\section*{Can more frequent wiping raise the polish-to-static ratio of an abrasive-free copper slurry without limit?}

\textbf{Question.} My abrasive-free copper slurry contains $1\,\mathrm{mM}$ benzotriazole, and I take its binding constant on copper surface sites to be $10000$ per molar. The inhibitor blocks dissolution and the pad wipes it off. I want the raised copper under the pad to dissolve $20$ times as fast as the copper in the recesses, which the pad does not touch, and I have a step of $400\,\mathrm{nm}$ to remove. Can I get there by wiping more often? I would like to see the answer on a model small enough to solve by hand, and to know whether it carries over to a whole surface.

\bigskip
\textbf{Answer.} No. At your concentration the ratio stays below $11$, whatever the wiping frequency. Wiping can do no more than free every site, and the static surface already has one site in $11$ free. A single copper site with two states shows this, and the result carries over to a surface of many sites.

\subsection*{One site, two states}

The site is either free ($F$) or blocked by an inhibitor molecule ($B$). The premises are:
\begin{itemize}
\item A free site dissolves at a fixed frequency, the same with and without the pad. A blocked site does not dissolve, and the pad removes no copper mechanically.
\item The copper atom exposed by a dissolution event is again a free site, so dissolution does not change the state.
\item A free site becomes blocked at the frequency $a=k_a c$, where $c$ is the inhibitor concentration at the surface, equal in both situations.
\item A blocked site becomes free at the frequency $k_d$ in the static liquid and $k_d+m$ under the pad. Here $m$ is the frequency with which wiping clears a blocked site.
\end{itemize}
The binding constant is $K=k_a/k_d$, so that $a/k_d=Kc$.

With $p_F+p_B=1$, the probability of finding the site free obeys
\begin{equation}
\frac{dp_F}{dt}=-a\,p_F+(k_d+m)(1-p_F).
\end{equation}
This is a linear equation with constant coefficients. Its solution is
\begin{equation}
p_F(t)=f(m)+\left[p_F(0)-f(m)\right]e^{-(a+k_d+m)t},
\qquad
f(m)=\frac{k_d+m}{a+k_d+m}.
\end{equation}
The site forgets its initial state at the rate $a+k_d+m$ and settles at the free fraction $f(m)$.

Let $v_0$ be the removal rate, as thickness per time, of a surface whose sites are all free. The steady removal rate is then $v_0f(m)$ under the pad and $v_0f(0)$ in the static liquid. The rate $v_0$ cancels from their ratio:
\begin{equation}
S=\frac{f(m)}{f(0)}=\frac{(k_d+m)(k_ac+k_d)}{k_d\,(k_ac+k_d+m)} .
\end{equation}

\subsection*{Where the ceiling comes from}

Subtracting 1 and cancelling equal terms in the numerator gives
\begin{equation}
S-1=\frac{k_ac\;m}{k_d\,(k_ac+k_d+m)} .
\end{equation}
In the dimensionless variables $x=k_ac/k_d=Kc$ and $\mu=m/k_d$ this reads
\begin{equation}
S-1=\frac{x\mu}{1+x+\mu}.
\end{equation}
The expression is symmetric in $x$ and $\mu$. Since $\mu/(1+x+\mu)<1$ and $x/(1+x+\mu)<1$, there are two ceilings:
\begin{equation}
S<1+\frac{k_ac}{k_d}
\qquad\text{and}\qquad
S<1+\frac{m}{k_d}
\qquad (c>0,\ m>0).
\end{equation}
The first is approached as $m\to\infty$ at fixed $c$, the second as $c\to\infty$ at fixed $m$. The first depends on $Kc$ and the second on $m/k_d$, so a high ratio needs both of these quantities to be large.

The first ceiling equals $1/f(0)$. It is the factor by which the inhibitor slows static dissolution, and the pad can at most undo that factor. The distance still to go is
\begin{equation}
1+\frac{k_ac}{k_d}-S=\frac{k_ac\,(k_ac+k_d)}{k_d\,(k_ac+k_d+m)},
\end{equation}
which falls as $1/m$ once $m$ is large compared with $k_ac+k_d$.

\subsection*{Your slurry in numbers}

Your concentration and binding constant give $Kc=10$. The static free fraction is $f(0)=0.0909$ and the ceiling is $1+Kc=11$. Neither needs a value for $k_d$.

To place a working point below the ceiling, I assume a desorption frequency $k_d=0.1\,\mathrm{s^{-1}}$. The adsorption frequency is then $k_ac=Kc\,k_d=1\,\mathrm{s^{-1}}$. Three assumed wiping frequencies give:

\begin{center}
\begin{tabular}{ccc}
$m$ ($\mathrm{s^{-1}}$) & free fraction $f(m)$ & ratio $S$\\
\hline
$0.4$ & $0.333$ & $3.67$\\
$4$ & $0.804$ & $8.84$\\
$40$ & $0.976$ & $10.7$\\
$\infty$ & $1$ & $11$
\end{tabular}
\end{center}

From the first row to the second, a tenfold increase of $m$ adds $5.18$ to the ratio. The next tenfold increase adds $1.89$. I use the middle row, $m=4\,\mathrm{s^{-1}}$, as the working point below.

Can more frequent wiping alone lift the ratio to your target? The plot shows $S$ against the wiping frequency $m$, with the concentration held at $1\,\mathrm{mM}$ and the desorption frequency at the assumed $k_d=0.1\,\mathrm{s^{-1}}$. The curve climbs at first, then flattens out beneath the ceiling of $11$ and never comes near the target of $20$.

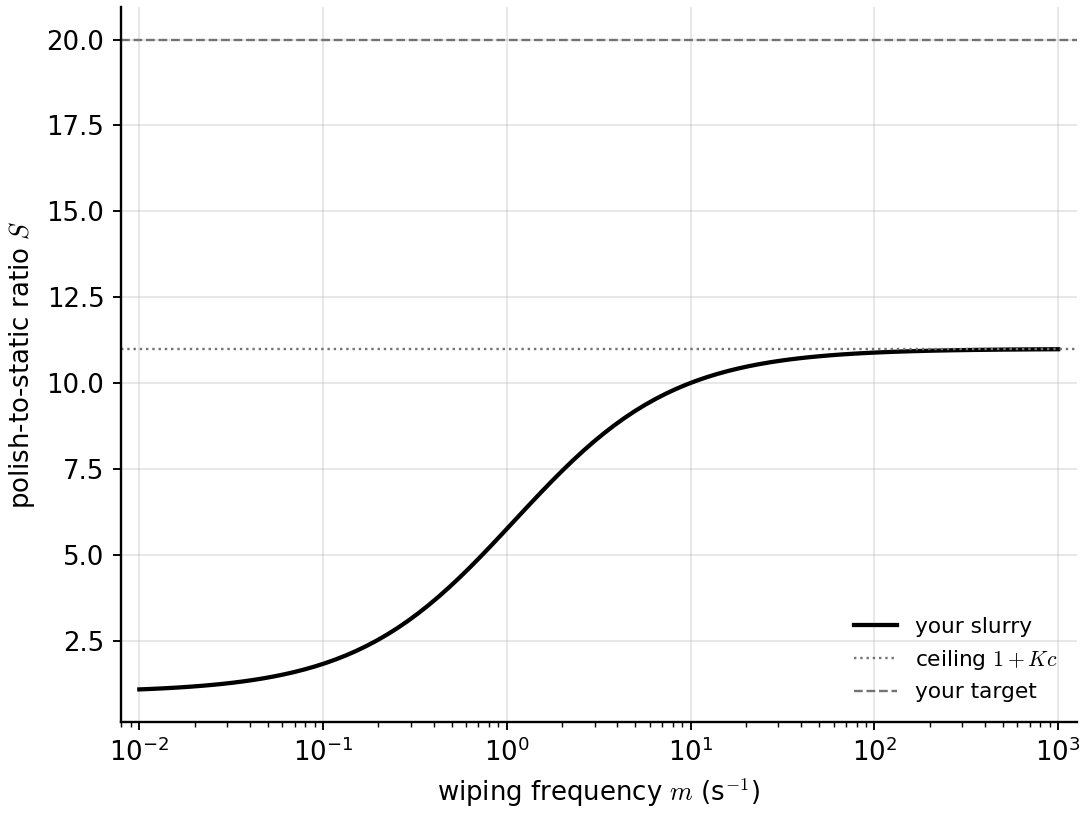

The solution for $p_F(t)$ also gives the response times. When wiping starts, the site approaches its new free fraction with the time constant $1/(k_ac+k_d+m)=0.196\,\mathrm{s}$. When wiping stops, protection returns with the time constant $1/(k_ac+k_d)=0.909\,\mathrm{s}$.

\subsection*{From one site to a surface}

Take $N$ sites, each with the frequencies $k_ac$, $k_d$ and $m$ whatever its neighbours do. The probability that a given site is free then obeys the one-site equation. The mean free fraction of the surface is the average of $N$ equal probabilities, so it is $f(m)$ again. The one-site ratio is therefore the ratio of the whole surface, for any $N$.

This argument does not require the sites to be statistically independent. Two sites show the difference. Suppose first that the pad clears them in separate events. The sites are then independent, and with $b=1-f(m)$ both are blocked with probability
\begin{equation}
P_{BB}^{\text{separate}}=b^2 .
\end{equation}
Now suppose that one pad asperity sweeps both sites in the same stroke, at the frequency $m$. The state $BB$ is entered from $FB$ and $BF$ at the frequency $k_ac$, and it is left at the frequency $2k_d+m$. In the steady state
\begin{equation}
k_ac\,(P_{FB}+P_{BF})=(2k_d+m)\,P_{BB}.
\end{equation}
Each site alone is blocked with probability $b$, so $P_{FB}+P_{BF}=2(b-P_{BB})$. Hence
\begin{equation}
P_{BB}^{\text{common}}=\frac{2k_ac\,b}{2k_ac+2k_d+m}.
\end{equation}
At the working point the two values are $0.0384$ for separate clearing and $0.0633$ for the common stroke. The common stroke correlates the sites, yet the mean free fraction is $0.804$ in both cases. The removal rate depends on this mean alone, so the ratio $S$ is the same.

\subsection*{Does the rhythm of the wiping matter?}

So far, wiping was a random process with a constant frequency. Suppose instead that asperities pass at regular intervals $1/m$ and that each pass clears the site completely. Between passes the site follows the static equation, starting from $p_F=1$:
\begin{equation}
p_F(t)=f(0)+\left[1-f(0)\right]e^{-(k_ac+k_d)t}.
\end{equation}
Averaging over one interval and dividing by $f(0)$ gives
\begin{equation}
S_{\text{regular}}=1+\frac{k_ac}{k_d}\,\frac{1-e^{-z}}{z},
\qquad z=\frac{k_ac+k_d}{m}.
\end{equation}
In the same notation, random wiping gives
\begin{equation}
S=1+\frac{k_ac}{k_d}\,\frac{1}{1+z}.
\end{equation}
Because $e^{z}>1+z$ for $z>0$, regular wiping gives the larger ratio at equal frequency. At the working point it is $9.74$ instead of $8.84$.

The ceiling stays where it was, since $(1-e^{-z})/z<1$. The same bound holds for any wiping schedule: a free fraction cannot exceed 1, so its time average divided by $f(0)$ cannot exceed $1/f(0)=1+k_ac/k_d$.

\subsection*{How to reach a ratio of $20$}

Your target lies above the ceiling of $11$, so the concentration has to rise if the inhibitor stays the same. The two ceilings give two necessary conditions for a target $S$:
\begin{equation}
c>\frac{S-1}{K}
\qquad\text{and}\qquad
m>(S-1)\,k_d .
\end{equation}
For $S=20$ the first requires more than $1.90\,\mathrm{mM}$. With the assumed $k_d$, the second requires wiping at more than $1.90\,\mathrm{s^{-1}}$, which the working point satisfies.

Solving the symmetric form for $x$ gives the concentration needed at finite $m$:
\begin{equation}
Kc=\frac{(S-1)(1+\mu)}{\mu-(S-1)} .
\end{equation}
At the working point $\mu=40$, so $c=3.71\,\mathrm{mM}$.

\subsection*{What the higher ratio costs}

More inhibitor also protects the copper under the pad. I assume $v_0=10\,\mathrm{nm\,s^{-1}}$ for the inhibitor-free surface, independent of $c$. At the working point the polish rate then drops from $8.04$ to $5.25\,\mathrm{nm\,s^{-1}}$ when the concentration is raised to reach your target.

The step puts this loss in proportion. Let the raised copper be wiped at the frequency $m$ and the recess not at all until they are level, with both removal rates steady from the start. A step of height $h$ closes at the rate $v_0[f(m)-f(0)]$. The thickness removed from the raised copper by then is
\begin{equation}
H=h\,\frac{S}{S-1}=h\left(1+\frac{1}{\mu}\right)\left(1+\frac{1}{Kc}\right).
\end{equation}
The wiping frequency and the inhibitor concentration enter through separate factors, and each factor exceeds 1. Even unlimited wiping leaves $H=h(1+1/Kc)$, which is the selectivity ceiling expressed as copper thickness.

The time needed is
\begin{equation}
t=\frac{h}{v_0[f(m)-f(0)]}
=\frac{h}{v_0\mu}\left[x+2+\mu+\frac{1+\mu}{x}\right],
\qquad x=Kc .
\end{equation}
The bracket is smallest at $x=\sqrt{1+\mu}$. Inserting this value gives
\begin{equation}
t_{\min}=\frac{h}{v_0}\,\frac{\sqrt{1+\mu}+1}{\sqrt{1+\mu}-1},
\qquad S=\sqrt{1+\mu}.
\end{equation}
The fastest levelling therefore occurs at a moderate ratio. For your step of $400\,\mathrm{nm}$ the model gives:

\begin{center}
\begin{tabular}{lcccc}
choice of $c$ & $c$ (mM) & $S$ & $H$ (nm) & $t$ (s)\\
\hline
fastest levelling & $0.640$ & $6.40$ & $474$ & $54.8$\\
your slurry & $1$ & $8.84$ & $451$ & $56.1$\\
your target ratio & $3.71$ & $20$ & $421$ & $80.2$
\end{tabular}
\end{center}

Going from your slurry to your target saves $29.9\,\mathrm{nm}$ of raised copper and takes $24.1\,\mathrm{s}$ longer. These thicknesses and times belong to the model with its assumed $k_d$, $m$ and $v_0$. The ceiling $1+Kc=11$ rests on your concentration and binding constant and on the premises listed for the single site.